SPIN ASYMMETRIES OF MØLLER SCATTERING

Møller scattering is the elastic scattering of two electrons. We derive from the two tree diagrams how its cross section depends on the spins of the incoming electrons. The electron mass is kept until the cross section is complete, and the high-energy limit is taken afterwards. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

There are four premises. The incoming and outgoing electrons are free plane waves of mass m. The amplitude is taken at order e², with one photon exchanged and none radiated. The spins of the two incoming electrons are uncorrelated. The spins of the outgoing electrons are not observed.

We set ħ = c = 1 and e² = 4πα, and the metric is (+,−,−,−). The Dirac matrices are written in two-by-two blocks: γ⁰ has the diagonal blocks 1 and −1, and γᵏ has the Pauli matrix σ_k at upper right and −σ_k at lower left. Dirac spinors are called U, with Ū = U†γ⁰, and are normalised to U†U = 2E at energy E.

In the centre-of-mass frame each electron has energy E and momentum of magnitude p = √(E² − m²). Electron 1, from the beam, moves along +z, and electron 2, from the target, moves along −z. Electron 3 leaves along n = (sin θ, 0, cos θ), with 0 < θ < π, and electron 4 leaves along −n. The axes are right-handed, with x in the scattering plane and y normal to it. With the abbreviations C = cos(θ/2) and S = sin(θ/2), the four-momenta give the invariants

s = (p₁ + p₂)² = 4E²,
t = (p₁ − p₃)² = −4p²S²,
u = (p₁ − p₄)² = −4p²C².   (1)

The polarisation vector of an electron is the expectation value of σ = (σ_x, σ_y, σ_z) in its rest frame, reached by a pure boost. We call it P for the beam and P′ for the target, and we refer both to the same axes x, y, z. Pure boosts along one line combine without a rotation. The components of P and P′ are therefore the same in the centre-of-mass frame and in the laboratory, where the target electron is at rest.

The helicity h = ±1 is twice the spin component along an electron's own direction of motion.

Predict: if both incoming spins point along +z, are the helicities equal or opposite?

They are opposite, because electron 2 moves along −z. Parallel spins along z mean h₁h₂ = −1, and antiparallel spins mean h₁h₂ = +1. Below, "parallel" refers to the spins.

2. The two diagrams

Each vertex contributes ieγ^μ, and a photon of four-momentum q contributes −i/q² times the metric tensor in the Feynman gauge. Write the current of the line that runs from electron 1 to electron 3 as J₃₁^μ = Ū₃γ^μU₁, and likewise for the other lines. The direct diagram joins 1 to 3 and 2 to 4. Its contribution to iM, where M is the invariant amplitude, is

(ie)²(−i) J₃₁·J₄₂/t = ie² J₃₁·J₄₂/t.

Predict: what is the second diagram, and with which sign does it enter?

The outgoing electrons are identical, so 1 can also be joined to 4 and 2 to 3. The photon then has q² = u. Interchanging two fermions reverses the sign, and the sum of the direct and exchange diagrams is

M = e²(J₃₁·J₄₂/t − J₄₁·J₃₂/u).

Inserting (1) and taking out a common factor gives

M = −e²G/p²,   G = J₃₁·J₄₂/(4S²) − J₄₁·J₃₂/(4C²).   (2)

For elastic two-body scattering in the centre-of-mass frame, with our spinor normalisation, the cross section for definite spins is

dσ/dΩ = |M|²/[(8π)²s] = α²|G|²/(4sp⁴).   (3)

The directions n and −n describe the same pair of outgoing electrons, so events are counted once by letting n run over a hemisphere.

3. The current of one electron line

Let χ be a normalised two-component spinor of helicity h. Boosting it from rest gives the Dirac spinor with upper and lower halves

U = ( √(E + m) χ ,  h√(E − m) χ ).

Take a line that begins with χ, h and ends with χ′, h′; both ends have the same energy E. The time component of its current is U′†U, which pairs upper half with upper half and lower with lower. The matrix γ⁰γᵏ has σ_k in both off-diagonal blocks, so the space components pair upper with lower halves. Since √(E + m)√(E − m) = p,

J⁰ = [(E + m) + hh′(E − m)] χ′†χ,
Jᵏ = p(h + h′) χ′†σ_kχ.

Predict: what remains of the current when the helicity flips, and how does it compare with the current that keeps the helicity?

Setting h′ = h and then h′ = −h gives

helicity kept:   J = ( 2Eχ′†χ ,  2phχ′†σχ ),
helicity flipped:   J = ( 2mχ′†χ ,  0 ).   (4)

A flip removes the space part and replaces E by m in the time part. Each flip therefore costs a factor m/E.

The product of two helicity-keeping currents contains a scalar product of Pauli matrices. Their completeness relation, Σ_k (σ_k)_ij (σ_k)_ln = 2δ_in δ_lj − δ_ij δ_ln, turns it into plain overlaps. Define

D = (χ₃†χ₁)(χ₄†χ₂),   X = (χ₄†χ₁)(χ₃†χ₂).

Then Σ_k (χ₃†σ_kχ₁)(χ₄†σ_kχ₂) = 2X − D. With (4) and the minus sign of the metric, the direct diagram has three cases:

both helicities kept:   J₃₁·J₄₂ = 4E²D − 4p²h₁h₂(2X − D),
one flipped:   J₃₁·J₄₂ = 4EmD,
both flipped:   J₃₁·J₄₂ = 4m²D.   (5)

For the exchange product J₄₁·J₃₂, interchange D and X in (5) and count the flips along the lines from 1 to 4 and from 2 to 3.

4. The sixteen amplitudes

For both incoming electrons we use the spinors ↑ = (1, 0) and ↓ = (0, 1). This choice fixes their relative phases so that the standard Pauli matrices describe the transverse spin of either electron. For both outgoing electrons we use the eigenvectors of σ·n, namely ⇑ = (C, S) with eigenvalue +1 and ⇓ = (−S, C) with eigenvalue −1. An upward arrow means h = +1 for electrons 1 and 3, and h = −1 for electrons 2 and 4. The overlaps are

⇑†↑ = C,   ⇑†↓ = S,   ⇓†↑ = −S,   ⇓†↓ = C.   (6)

Pairs of arrows are written in the order 1, 2 before the collision and 3, 4 after it. We abbreviate K = E² + p².

Begin with ↑↑ → ⇑⇑, where the helicities go from (+,−) to (+,−) and D = X = C². The direct diagram keeps both helicities, and (5) gives 4KC². The exchange diagram flips both and gives 4m²C². By (2) the amplitude G has the value

a = KC²/S² − m².

Predict: what changes for ↑↑ → ⇓⇓?

The final helicities are now (−,+), so the two diagrams trade roles. Here D = X = S², the direct product is 4m²S², and the exchange product is 4KS². The amplitude is

b = m² − KS²/C².

For ↑↑ → ⇑⇓ and for ↑↑ → ⇓⇑ the final helicities are equal, so each diagram has one flip. In both cases D = X = −CS. The amplitude is −EmCS(1/S² − 1/C²). Using C² − S² = cos θ and 2CS = sin θ, we write it as −g, where

g = 2Em cot θ.

Now take antiparallel spins. In ↑↓ → ⇑⇓ all four helicities are +1, and (6) gives D = C² and X = −S².

Predict: both diagrams keep both helicities here. Do they add or partly cancel?

The direct product is 4E²C² + 4p²(2S² + C²), which equals 4(K − m²S²) because C² + S² = 1 and E² − p² = m². The exchange product is −4E²S² − 4p²(2C² + S²) = −4(K − m²C²). Its minus sign cancels the fermion minus sign in (2), so the diagrams add. With 1/S² + 1/C² = 1/(S²C²), the amplitude is

d = K/(S²C²) − 2m².

For ↑↓ → ⇓⇑ both diagrams flip both helicities, with D = −S² and X = C². Each contributes −m², and the amplitude is

f = −2m².

For ↑↓ → ⇑⇑ each diagram has one flip and D = X = CS, which gives +g. For ↑↓ → ⇓⇓ the same steps with D = X = −CS give −g.

Predict: can the remaining eight amplitudes be found without new algebra?

Reverse all four arrows. Every helicity changes sign, which preserves h₁h₂ and the pattern of flips. In (6) the reversal amounts to S → −S. Thus a, b, d and f are unchanged, while g changes sign. With columns in the order ↑↑, ↑↓, ↓↑, ↓↓ and rows in the order ⇑⇑, ⇑⇓, ⇓⇑, ⇓⇓, the amplitudes form the matrix

G =
[  a    g    g    b ]
[ −g    d    f    g ]
[ −g    f    d    g ]
[  b   −g   −g    a ]   (7)

5. From amplitudes to asymmetries

Uncorrelated incoming spins have the density matrix

ρ = (1 + P·σ) ⊗ (1 + P′·σ)/4,

where the first factor acts on the beam electron and the second on the target electron. Summing over the final spins replaces |G|² in (3) by Tr(GρG†) = Tr(ρW), with W = G†G. The entries of W are the scalar products of the columns of (7):

W =
[ w₁    v     v    w₃ ]
[ v     w₂    w₄   −v ]
[ v     w₄    w₂   −v ]
[ w₃   −v    −v    w₁ ]   (8)

Here

w₁ = a² + b² + 2g²,   w₂ = d² + f² + 2g²,
w₃ = 2ab − 2g²,   w₄ = 2df + 2g²,
v = g(a − b − d − f) = −4p²g.

The last form follows from C⁴ + S⁴ = 1 − 2S²C², which gives a − b − d − f = −2(K − m²) = −4p².

Predict: if the target is unpolarised, does the cross section depend on the beam polarisation?

It does not at this order. The trace of W with σ_z⊗1 is w₁ + w₂ − w₂ − w₁ = 0, and the trace with σ_x⊗1 is 2(v − v) = 0. The same cancellations occur for 1⊗σ_z and 1⊗σ_x. Any product that contains a single σ_y is an antisymmetric matrix, and its trace with the symmetric matrix W vanishes. This removes the single-spin terms along y, together with the mixed terms xy, yx, yz and zy.

Six traces remain. The matrix σ_z⊗σ_z is diagonal, with entries 1, −1, −1, 1. The matrix σ_x⊗σ_x connects ↑↑ with ↓↓ and ↑↓ with ↓↑, each with coefficient +1. The matrix σ_y⊗σ_y connects the same pairs, with coefficient −1 for the first pair and +1 for the second, because σ_y↑ = i↓ and σ_y↓ = −i↑. Finally, σ_x⊗σ_z flips the first spin and weights the result by the sign of the second, and σ_z⊗σ_x does the converse. Reading off (8),

Tr W = 2(w₁ + w₂),
Tr(W σ_z⊗σ_z) = 2(w₁ − w₂),
Tr(W σ_x⊗σ_x) = 2(w₃ + w₄),
Tr(W σ_y⊗σ_y) = 2(w₄ − w₃),
Tr(W σ_x⊗σ_z) = Tr(W σ_z⊗σ_x) = 4v.

Define the asymmetries A_ij = Tr(W σ_i⊗σ_j)/Tr W, and let

N = w₁ + w₂ = a² + b² + d² + f² + 4g².

The unpolarised part of Tr(ρW) is Tr W/4 = N/2, so (3) becomes

dσ/dΩ = (dσ/dΩ)₀ (1 + Σ_ij A_ij P_i P′_j),
(dσ/dΩ)₀ = α²N/(8sp⁴),   (9)

with

A_zz = (a² + b² − d² − f²)/N,
A_xx = 2(ab + df)/N,
A_yy = (2df − 2ab + 4g²)/N,
A_xz = A_zx = −8p²g/N.   (10)

For two electrons fully polarised along the axis i, the cross sections for parallel and antiparallel spins are proportional to 1 + A_ii and 1 − A_ii. Thus A_ii is their difference divided by their sum, and a negative value means that antiparallel spins scatter more.

6. The high-energy limit

Let m/E → 0 at fixed θ, so that p/E → 1 and K/E² → 2.

Predict: which of a, b, d, f and g survive when compared with K?

The ratio g/K falls as m/E and f/K falls as m²/E², as the counting of flips in (4) requires. The other three survive. A common factor cancels in (10), so we may multiply all amplitudes by S²C²/K and then take the limit:

a → C⁴,   b → −S⁴,   d → 1,   f → 0,   g → 0.   (11)

In this limit a comes from the direct diagram, b from the exchange diagram, and d from both. To return to the full angle, use C² = (1 + cos θ)/2 and S² = (1 − cos θ)/2. The odd powers of cos θ cancel in the sum of the fourth powers, leaving

C⁸ + S⁸ = (1 + 6cos²θ + cos⁴θ)/8.

The three combinations needed in (10) are then

1 + C⁸ + S⁸ = (9 + 6cos²θ + cos⁴θ)/8 = (3 + cos²θ)²/8,
1 − C⁸ − S⁸ = (7 − 6cos²θ − cos⁴θ)/8 = sin²θ (7 + cos²θ)/8,
2C⁴S⁴ = sin⁴θ/8.

Predict: with no helicity flips left, can a transverse asymmetry survive, and how are A_xx and A_yy related?

A transverse asymmetry needs two initial states with both spins reversed to reach a common final state. The states ↑↓ and ↓↑ no longer do so, since f and g vanish. The states ↑↑ and ↓↓ still do: the first reaches ⇑⇑ through the direct diagram and the second through the exchange diagram. Their interference is the term 2ab, which enters A_xx and A_yy with opposite signs.

Substituting (11) in (10) gives the high-energy result:

A_zz = −sin²θ (7 + cos²θ)/(3 + cos²θ)²,
A_xx = −A_yy = −sin⁴θ/(3 + cos²θ)².   (12)

Restoring the common factor gives N/E⁴ → 8(3 + cos²θ)²/sin⁴θ. To first order in m/E the mixed asymmetry is therefore

A_xz = A_zx = −2(m/E) sin³θ cos θ/(3 + cos²θ)²,

which vanishes in the limit. The cross section (9) then takes the diagonal form

dσ/dΩ = (dσ/dΩ)₀ (1 + A_xx P_x P′_x + A_yy P_y P′_y + A_zz P_z P′_z),
(dσ/dΩ)₀ = α²(3 + cos²θ)²/(s sin⁴θ).   (13)

Equations (12) and (13) hold under the four premises of section 1 in the limit m/E → 0. At fixed E and θ the diagonal asymmetries in (10) are rational functions of m² whose denominator is nonzero at m = 0. Their corrections to (12) are thus of order m²/E².

7. Scattering at a right angle

Predict: at which angle is the high-energy A_zz largest in magnitude, and what is its value there?

By (11), −A_zz = (1 − C⁸ − S⁸)/(1 + C⁸ + S⁸), which grows as C⁸ + S⁸ decreases. That sum is smallest at cos θ = 0, so the magnitude peaks at θ = π/2. There the amplitudes stand in the ratio a : b : d = 1 : −1 : 4. Parallel spins along z scatter with weight 2 and antiparallel spins with weight 16, while the interference term is 2ab = −2. Dividing by the total weight 18 gives

A_zz = −7/9,   A_xx = −1/9,   A_yy = +1/9.   (14)

All three asymmetries are largest in magnitude at θ = π/2 and fall symmetrically to zero towards the forward and backward directions, as the plot of the high-energy result (12) against the centre-of-mass angle shows. The longitudinal asymmetry A_zz is negative throughout and reaches −7/9. The transverse asymmetries A_xx and A_yy are equal and opposite, and their magnitude is at most 1/7 of that of A_zz.

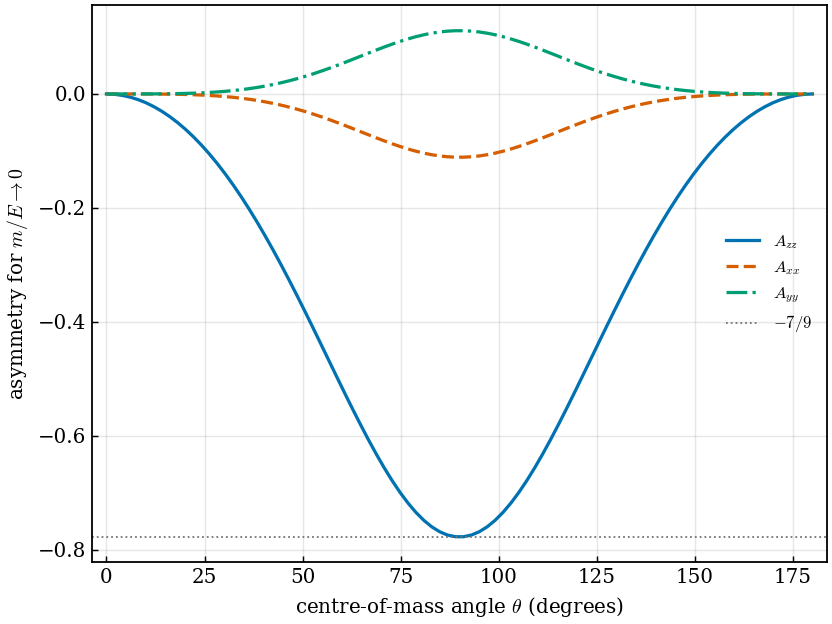

The mass can be restored at this angle in a few lines. Since cot θ = 0, both g and A_xz vanish at any energy. With r = m²/p² and K = 2p² + m², the other amplitudes are

a = 2p²,   b = −2p²,   d = 2p²(4 + r),   f = −2p²r.

Then N = 8p⁴(9 + 4r + r²), and (9) and (10) give

(dσ/dΩ)₀ = α²(9 + 4r + r²)/s,
A_zz = −(7 + 4r + r²)/(9 + 4r + r²),
A_xx = −(1 + 4r + r²)/(9 + 4r + r²),
A_yy = (1 − 4r − r²)/(9 + 4r + r²).   (15)

Setting r = 0 recovers (14).

Predict: what does the Pauli principle require of (15) for slow electrons?

For slow electrons the currents (4) reduce to 2mχ′†χ in the time component, so the interaction no longer acts on the spins. Two electrons fully polarised in the same direction have a symmetric spin state. Their spatial amplitude must be odd under θ → π − θ, and it vanishes at θ = π/2. Each diagonal asymmetry must therefore tend to −1, and all three expressions in (15) do so as r → ∞.

8. Numerical illustration: a tilted iron–cobalt foil

A beam of total energy E_b = 855 MeV per electron strikes an iron–cobalt foil whose plane makes an angle ψ = 20° with the beam axis. We consider pairs scattered at θ = 90°. The foil is treated as a model system in which all electrons are free and at rest, and a beam electron scatters at most once.

With m = 0.511 MeV, the invariant s = 2m(E_b + m) gives E = √s/2 = 14.78 MeV and r = 0.00120. The boost to the laboratory has Lorentz factor E/m and speed p/E. It gives each outgoing electron the energy E²/m = 427.8 MeV, the longitudinal momentum pE/m and the transverse momentum p. Each therefore leaves at the angle arctan(m/E) = 1.98° to the beam.

Equation (15) gives an unpolarised centre-of-mass cross section of 2.14 × 10⁻²⁸ cm² per steradian, after multiplication by (ħc)². The asymmetries, with their limits (14) for comparison, are

A_zz = -0.7779   (limit -0.7778),
A_xx = -0.1116   (limit -0.1111),
A_yy = 0.1105   (limit 0.1111).

For the target polarisation we assume a cobalt atomic fraction of 0.5, and we assume that each atom keeps the spin moment of its pure metal. The compiled values are 2.13 Bohr magnetons per atom for bcc iron (Ekholm 2018) and 1.57 for hcp cobalt (Fu 2018). Their weighted mean is 1.85 Bohr magnetons per atom. The polarisation and counting asymmetries that follow belong to this model foil.

Predict: by what must this moment be divided to obtain the polarisation of the target electrons?

With the Dirac value of the gyromagnetic factor, each excess spin carries one Bohr magneton, so the mean moment counts the excess spins per atom. Every electron of the model is a scattering partner, so we divide by the mean number of electrons per atom. The atomic numbers 26 and 27 give a mean of 26.5, and the degree of polarisation is P_T = 0.0698.

We assume that the spins are aligned in the foil plane, along the direction closest to the beam axis, and that this direction lies in the scattering plane. Then P′ = P_T(sin ψ, 0, cos ψ). Let the beam have an assumed degree of polarisation P_B = 0.8, directed at an angle η to the z axis in the same plane, so that P = P_B(sin η, 0, cos η).

Reversing P reverses the spin-dependent term in (9) and leaves the rest unchanged. Define the counting asymmetry ε as the rate for P minus the rate for −P, divided by their sum. Since A_xz = 0 at this angle,

ε = P_B P_T (A_zz cos ψ cos η + A_xx sin ψ sin η).   (16)

Predict: does a purely transverse beam polarisation give a signal, and does a purely longitudinal one give the largest?

The tilt gives the target a transverse spin component, so η = π/2 gives a signal through A_xx, namely ε = −0.213%. A longitudinal beam, η = 0, gives ε = −4.08%. Setting the derivative of (16) with respect to η to zero locates the largest magnitude at

tan η = (A_xx/A_zz) tan ψ,

which becomes tan η = (tan ψ)/7 in the high-energy limit. With the asymmetries at 855 MeV, the signal of the model foil is largest when the beam spin is turned by 2.99° from the beam axis towards the target spin, and there ε = −4.09%.